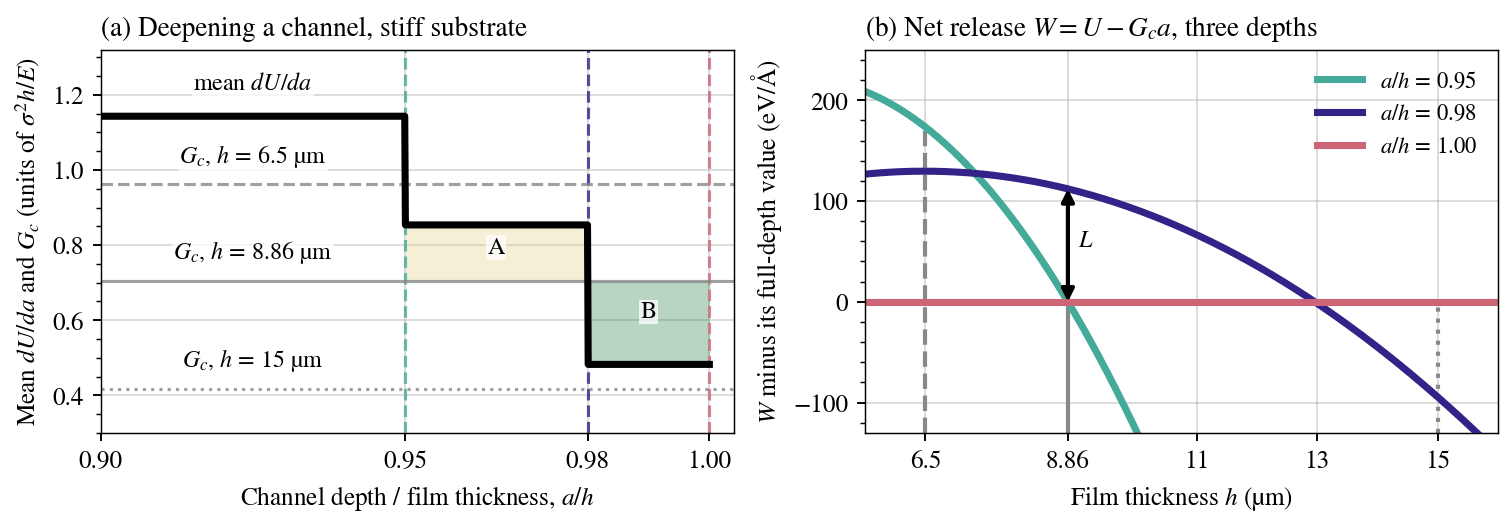

A finite-element model describes a long crack channel in a stretched film on a substrate 20 times stiffer. Per unit channel length, $W$ is the elastic energy released, $U$, minus the fracture cost, $G_c a$, at depth $a$. Film stress and $G_c$ stay fixed as the thickness $h$ changes.

Suppose the channel may choose only $a/h=0.95$ or $1.00$, whichever gives the larger $W$. Now $0.98$ is allowed too. At which thickness does this third choice raise the best available $W$ most?

1. 6.5 µm
2. 7.3 µm
3. 8.86 µm
4. 13 µm

**Answer: 3.** The gain is the dark blue curve's height above the higher of the other two. It grows until teal meets salmon, then shrinks as dark blue falls. Panel (a) shows the same gain twice: deepening from 0.95 to 0.98 earns area A, and stopping there avoids losing area B. B is narrower but taller, and the areas are equal.

**Why the others fail**

- **1:** Dark blue peaks here, but teal is higher, so the new choice goes unused.
- **2:** Dark blue only draws level with teal; the gain is just starting.
- **4:** Dark blue has sunk to salmon; beyond this, full depth wins.